Sideways steps and the bend of the Weibull plot: a test of the straight-column assumption

The cell picture of oxide breakdown predicts a Weibull slope that falls as the cells fill with defects. That prediction rests on an assumption about geometry: a breakdown path runs straight from one electrode to the other. If current may also step sideways between filled cells, the first correction raises the slope, and for three or more cell layers it outweighs the fall. The derivation below is followed by numbers for a model of an 8 nm Al2O3 capacitor.

1. Premises and conventions

The oxide is divided into cubic cells of edge a and volume v = a³. There are n layers of cells between the electrodes and N columns across the area, so the thickness is na and the area is Na². Opposite edges of the area are treated as joined, which gives every column four neighbours. There are at least three columns along each side.

Defects are placed independently and uniformly, with mean density ρ. The number of defects in a cell then follows a Poisson distribution with mean u = ρv. A cell counts as filled if it holds at least one defect, so the filling probability is

p = 1 − exp(−u).

Under constant-voltage stress the density is taken to grow as ρ = K t^α, with K and α constant in time. Breakdown occurs when the first complete path of filled cells joins the electrodes.

Let F be the failed fraction at time t. Define

H = −ln(1 − F), W = ln H, β = dW/d ln t.

W is the vertical coordinate of the Weibull plot, and β is its local slope against ln t. The characteristic life is the time at which H = 1, which corresponds to F = 63.2 %.

2. The result for straight columns

Suppose that a path must be a straight column. One column is complete with probability pⁿ, and different columns share no cells. All N columns survive with probability (1 − pⁿ)^N, hence

H = −N ln(1 − pⁿ).

For rare complete columns, pⁿ ≪ 1, this becomes H = N pⁿ. Taking the logarithm gives

W = ln N + n ln p.

Because u is proportional to t^α, du/d ln t = αu. Also dp/du = exp(−u). The slope is therefore

β = n · αu · exp(−u)/(1 − exp(−u)) = αn u/(exp(u) − 1).

For small u the expansion is

β = αn(1 − u/2 + …).

The slope starts at αn and falls. The cause is saturation: a new defect that lands in a filled cell does not help to complete a column.

3. Where straightness enters

Straightness enters in the step from "a complete path exists" to "a complete column exists". That step discards every path that changes column on its way through the oxide.

Now drop the assumption. Let current pass between any two filled cells that share a face, whether the face is horizontal or vertical. Contact along an edge or at a corner still does not conduct. All other premises stay in place, and n is at least 2.

A sideways step costs one extra filled cell, so such a path is less probable than a straight column by a factor p. There are several places to make the step, however, and their number decides the size of the correction.

4. Counting the paths with one extra cell

A path needs at least one cell in every layer. If it has n + 1 cells, exactly one layer contributes two cells, and these two must be neighbours. The path comes down one column to layer k, steps sideways within layer k, and continues down the neighbouring column.

The step cannot usefully be made in the top layer. There the path would already contain the whole of the second column, which is complete by itself. The same argument excludes the bottom layer, where the path would contain the whole of the first column. The allowed layers are k = 2, …, n − 1, which makes n − 2 choices.

For each choice of layer there are four sideways directions, and there are N columns in which to start. The number of new paths with n + 1 cells is therefore

4(n − 2)N.

Each is complete with probability pⁿ⁺¹.

5. From the count to the failure statistics

Paths can share cells, so their completions are not all independent. The order in p at which this matters has to be found before the probabilities are added.

Write the survival probability by inclusion and exclusion over sets of paths. In its logarithm, contributions from groups without common cells factorise and cancel. This is the cluster expansion. What remains are single paths and groups linked by shared cells. The linked groups can be checked case by case:

• Two different straight columns share no cell.

• A path with one sideways step has at least two cells in each of its two columns. Together with either full column it covers at least n + 2 cells.

• Two different paths of n + 1 cells each cover at least n + 2 cells together.

• Products of probabilities that the logarithm generates carry at least p²ⁿ, and 2n is at least n + 2 when n is at least 2.

• Any path with two or more extra cells has at least n + 2 cells by itself.

All these contributions are smaller than the straight-column term by at least two powers of p. To first order in the correction, the single paths can simply be added:

H = N pⁿ [1 + 4(n − 2)p + O(p²)].

The factor N stays outside the bracket. The correction thus changes the dependence on time but leaves H proportional to area at a fixed time.

6. The corrected slope

The logarithm of H is now

W = ln N + n ln p + 4(n − 2)p + O(p²).

The first two terms give the slope of Section 2. For the third, dp/d ln t = αu exp(−u), which equals αp · u/(exp(u) − 1). Adding the pieces gives

β = α [u/(exp(u) − 1)] [n + 4(n − 2)p],

with the second bracket correct to first order in p. Expanding both brackets, with p = u to this order, gives

β = α [n − nu/2 + 4(n − 2)u + O(u²)]
  = α [n + (7n/2 − 8)u + O(u²)].

The term −nu/2 comes from cell saturation. The term 4(n − 2)u comes from sideways steps. They have the same order in u, so an expansion that keeps the first and omits the second is incomplete once sideways conduction is allowed.

The sign of 7n/2 − 8 decides which way the plot first bends:

• For n = 2 the coefficient is −1. There is no interior layer in which to step, and the slope falls.

• For n = 3 the coefficient is 5/2, and the slope rises.

• For n = 4 the coefficient is 6, and the slope rises.

The coefficient grows with n, so for every n of 3 or more the slope first rises above αn. The ratio of the sideways gain to the saturation loss is 8(n − 2)/n, independent of u at this order.

The reason is that αn is the slope for paths of n cells. A path of n + 1 cells has the steeper slope α(n + 1) at low filling. As p grows, these steeper paths contribute a larger share of H and pull the total slope up.

7. A strip that can be solved

The addition of path probabilities can be tested on a smaller geometry. Take one long row of columns with three layers. Each column now has two neighbours instead of four, and there is one interior layer. The argument of Sections 4 and 5 predicts

H/N = p³(1 + 2p + O(p²)).

To solve the strip, move along the row and follow the current run of filled middle cells. Survival so far leaves two possible states:

State A: the middle cell is empty, or its run touches no filled top or bottom cell.

State S: the run touches filled cells on one side, either top or bottom, but not on both.

With q = 1 − p, adding one column without causing breakdown has these probabilities:

A to A: q + pq²
A to S: 2p²q
S to A: q
S to S: pq

For a long row, the survival probability per added column tends to the larger eigenvalue λ of this two-state matrix. It satisfies

f(λ) = λ² − (1 + p − 3p² + p³)λ + p(1 − p)²(1 − p − p²) = 0.

At λ = 1 the function and its derivative are

f(1) = p³ + p⁴ − p⁵,
f′(1) = 1 − p + 3p² − p³.

One Newton step from λ = 1 leaves an error of order p⁶. It gives

1 − λ = f(1)/f′(1) + O(p⁶) = p³ + 2p⁴ + O(p⁵).

Since H/N = −ln λ in the long row, the prediction is confirmed, including the coefficient 2. At the filling p = 0.0141, which is the value used in the next section, the full eigenvalue gives H/(Np³) = 1.0279. The first-order expression 1 + 2p gives 1.0283.

8. Size of the correction in the 8 nm capacitor

Consider a model capacitor with an oxide thickness of 8 nm and an area of 10⁻⁶ cm². The cell edge is an assumed 2 nm, and the exponent of defect growth is an assumed α = 0.4. The results below belong to this model.

The edge gives n = 4 layers and N = 2.50 × 10⁷ columns. At a chosen H, the straight-column law gives the filling

p₀ = (H/N)^(1/n).

At the characteristic life this is p₀ = 0.0141. The two corrections to the slope, relative to αn and to first order, are:

Saturation: −p₀/2 = −0.707 %
Sideways steps: +4(n − 2)p₀/n = +2.83 %

With n = 4 the gain is four times the loss. The net change is +2.12 %.

The next list compares three failed fractions. The low-filling slope is αn = 1.600. Both slopes are evaluated at p₀. Sideways steps also shift the filling at a fixed H, but that shift changes the slope at second order.

F = 0.01 %: p₀ = 0.00141; straight columns β = 1.5989; with sideways steps β = 1.6034

F = 1 %: p₀ = 0.00448; straight columns β = 1.5964; with sideways steps β = 1.6107

F = 63.2 %: p₀ = 0.0141; straight columns β = 1.5886; with sideways steps β = 1.6336

Down the list, the straight-column slope decreases and the corrected slope increases. The two versions of the model predict opposite curvature for the same capacitor.

The plot below shows both slopes, evaluated at p₀, against the failed fraction, with the thickness of 8 nm, the area of 10⁻⁶ cm², the cell edge of 2 nm and α = 0.4 held fixed. Both curves lie close to αn at the lowest failed fraction shown, then separate: the straight-column slope falls below that line, while the slope with sideways steps rises further above it.

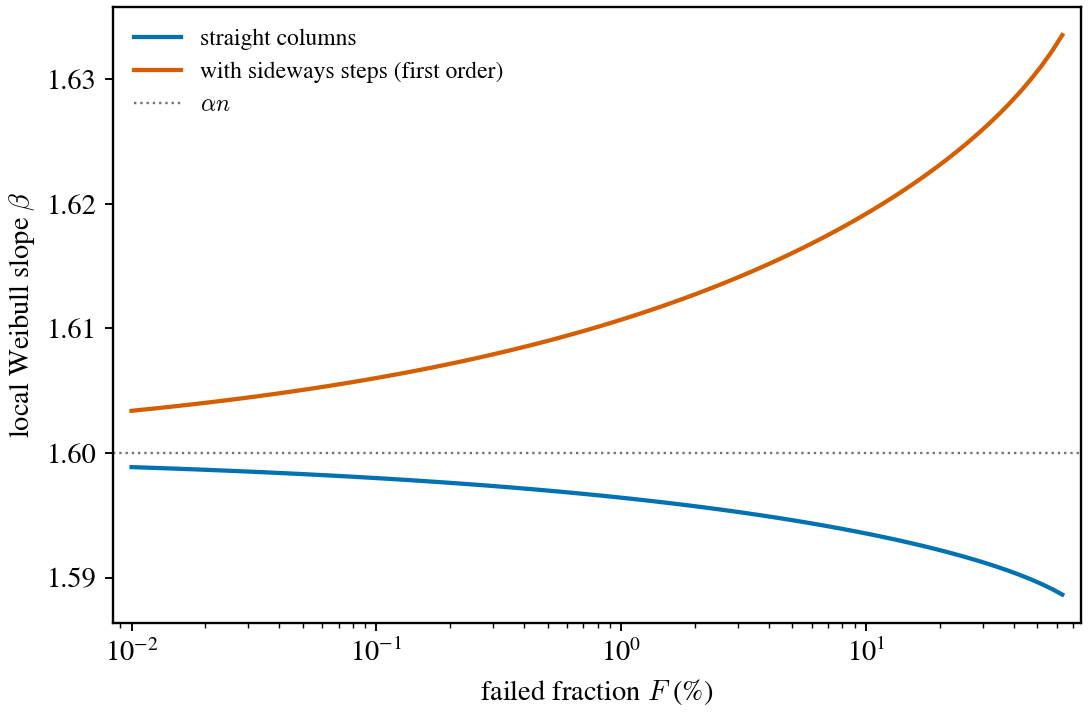

9. What this does to lifetime

Sideways paths add ways to fail, so a given H is reached earlier. Setting the corrected H equal to the chosen value gives

p = p₀[1 − 4(n − 2)p₀/n] + O(p₀³).

The mean number of defects per cell is u = −ln(1 − p), so ln u = ln p + p/2 to first order. With u proportional to t^α, the time to reach H follows from

ln t = constant + (1/α)[ln p₀ + p₀/2 − 4(n − 2)p₀/n].

The last term is the effect of sideways steps. At the characteristic life it lowers ln t by 4(n − 2)p₀/(αn). In the model capacitor this shortens the characteristic life by 7.07 % to first order.

A projection often starts from a measured characteristic life instead of a known K. In that case the common shift is already contained in the measured time, and the difference between two shifts matters. Let p₀ be the filling at the characteristic life and p₁ the filling at a lower failed fraction, both from the straight-column law. Relative to the straight-column projection, the lifetime at the lower fraction changes by

Δ ln t = 4(n − 2)(p₀ − p₁)/(αn).

This is positive because p₁ is below p₀. For F = 0.01 % the model gives a lifetime longer by 6.36 % to first order. The straight-column projection from a fixed characteristic life is therefore on the short side in this model. The same projection from a fixed K is on the long side, because it misses the added paths.

10. How area and cell size control the correction

The relative increase of H at a fixed time is

ε = 4(n − 2)p.

At the characteristic life of the straight-column law, ε = 4(n − 2)N^(−1/n). In the model capacitor this is 11.3 %. A larger area reduces ε, since its first failure needs less filling. For n = 4, sixteen times the area halves ε.

The formula can be turned round to find the area for a chosen tolerance. Requiring ε to be at most δ at H = 1 gives

area ≥ a² [4(n − 2)/δ]ⁿ.

For δ = 10 % and the assumed cell edge of 2 nm, the smallest area is 1.64 × 10⁻⁶ cm². The model capacitor has a smaller area, so its ε lies above this tolerance.

Cell size has a stronger effect because it changes n. Keep the thickness and area, but replace the cell edge by an assumed 1 nm. Then n = 8, and the straight-column law gives p₀ = 0.100 at H = 1. The first correction becomes ε = 2.40, which is larger than the leading term 1. Truncation after the first correction is then unjustified, and neither the straight-column slope nor its first-order correction can be used to assign a slope at that failed fraction.

11. Procedure for using the slope formula

First, choose the cell edge and obtain n and N from the thickness and area. Next, calculate p₀ = (H/N)^(1/n) at the failed fraction of interest. Then evaluate ε = 4(n − 2)p₀.

If ε ≪ 1 and p₀ ≪ 1, use

β = αn[1 + (7n − 16)p₀/(2n)]

for a model with face-to-face conduction. If the model permits straight columns alone, use β = αn u/(exp(u) − 1) with u = −ln(1 − p₀). For n of 3 or more, these two choices bend the Weibull plot in opposite directions at low filling. A downward bend therefore follows from cell saturation together with straight paths, and not from cell saturation alone.